Effective barrier and ideality factor of patchy Au/n-GaAs diodes

PROBLEM
Three model Au/n-GaAs diodes A, B and C differ in surface cleaning, represented by assumed patch radii R = 4, 6 and 8 nm. Each diode has identical, well-separated circular patches whose local barrier is lower by qΔ, with an assumed Δ = 0.6 V. The donor density is N = 10¹⁶ cm⁻³ and the temperature is T = 300 K. The homogeneous barrier is an assumed Φ0 = 0.90 eV, and the zero-bias band bending outside the patches is an assumed Vb = 0.80 V. The relative permittivity of GaAs is εr = 12.87 (compiled value, Rakita 2019). Find the ideality factor n and effective barrier Φ of each diode at zero bias, and the limiting slope dΦ/dn at n = 1.

SOLUTION
Result. To leading order for R ≪ z0 ≪ W, where z0 is the saddle depth and W the depletion width,

Φ = Φ0 − 3qVb(1 − 1/n), 1 − 1/n = z0/W.

Conventions and premises. q > 0; forward bias V is positive and reduces the band bending to Vb − V. Electron energies are measured from the metal Fermi level. The donors are fully ionised and image-force lowering is omitted. The current flows over the patch saddles by thermionic emission:

I = K exp(−Φ/kT)[exp(qV/kT) − 1],

with K independent of V. The ideality factor is defined by

1/n = (kT/q) d ln{I/[1 − exp(−qV/kT)]}/dV at V → 0.

1. Saddle. Poisson's equation gives W = √(2εrε0Vb/(qN)). Near the interface the homogeneous band edge is Φ0 − 2qVb z/W. On its axis, a patch lowers the energy by

qΔ[1 − z/√(z² + R²)] ≈ qS/(2z²), S = ΔR².

Hence

E(z) = Φ0 − 2qVb z/W − qS/(2z²).

Setting dE/dz = 0 gives z0³ = SW/(2Vb). This is a maximum along z, since d²E/dz² = −3qS/z⁴ < 0. At radial distance ρ the patch term is −qSz/[2(z² + ρ²)^(3/2)], which rises with ρ, so the point is a saddle. Its energy is

Φ = Φ0 − 3qVb z0/W.

2. Ideality. Substituting W gives z0/W = [qNS/(4εrε0Vb²)]^(1/3). The lowering Φ0 − Φ therefore varies as Vb^(1/3). Replacing Vb by Vb − V and differentiating at V = 0 gives dΦ/dV = q z0/W. The definition of n then yields

1/n = 1 − (1/q)dΦ/dV = 1 − z0/W,

which proves the result.

3. Numbers. W = 337 nm. For diode B,

S = 0.6 V × (6 nm)² = 21.6 V nm²
z0 = [21.6 V nm² × 337 nm/(2 × 0.80 V)]^(1/3) = 16.6 nm
n = 1/(1 − 16.6 nm/337 nm) = 1.052
Φ = 0.90 eV − 2.40 eV × (1 − 1/1.052) = 0.782 eV

The same steps give:

A: z0 = 12.6 nm, n = 1.039, Φ = 0.810 eV
B: z0 = 16.6 nm, n = 1.052, Φ = 0.782 eV
C: z0 = 20.1 nm, n = 1.063, Φ = 0.757 eV

4. Line. Differentiation gives dΦ/dn = −3qVb/n², hence a slope of −2.40 eV per unit n at n = 1. Plotted against 1 − 1/n, the three points lie on a straight line with intercept Φ0 = 0.90 eV. Plotted against n, the chord through A and C meets n = 1 at

Φ0 − 3qVb(1 − 1/nA)(1 − 1/nC) = 0.895 eV,

which is 5.36 meV below Φ0; this difference vanishes as both ideality factors approach 1.

The ideality factor n is the horizontal coordinate in the plot of the effective barrier Φ, with Φ0 = 0.90 eV and Vb = 0.80 V held fixed. The barrier falls as n rises, and the curve through the three diodes gradually departs upwards from its tangent at n = 1.

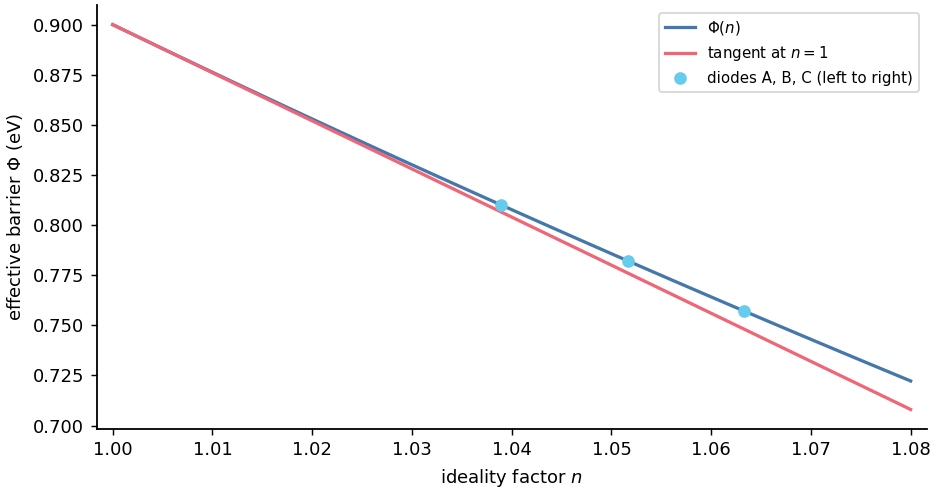

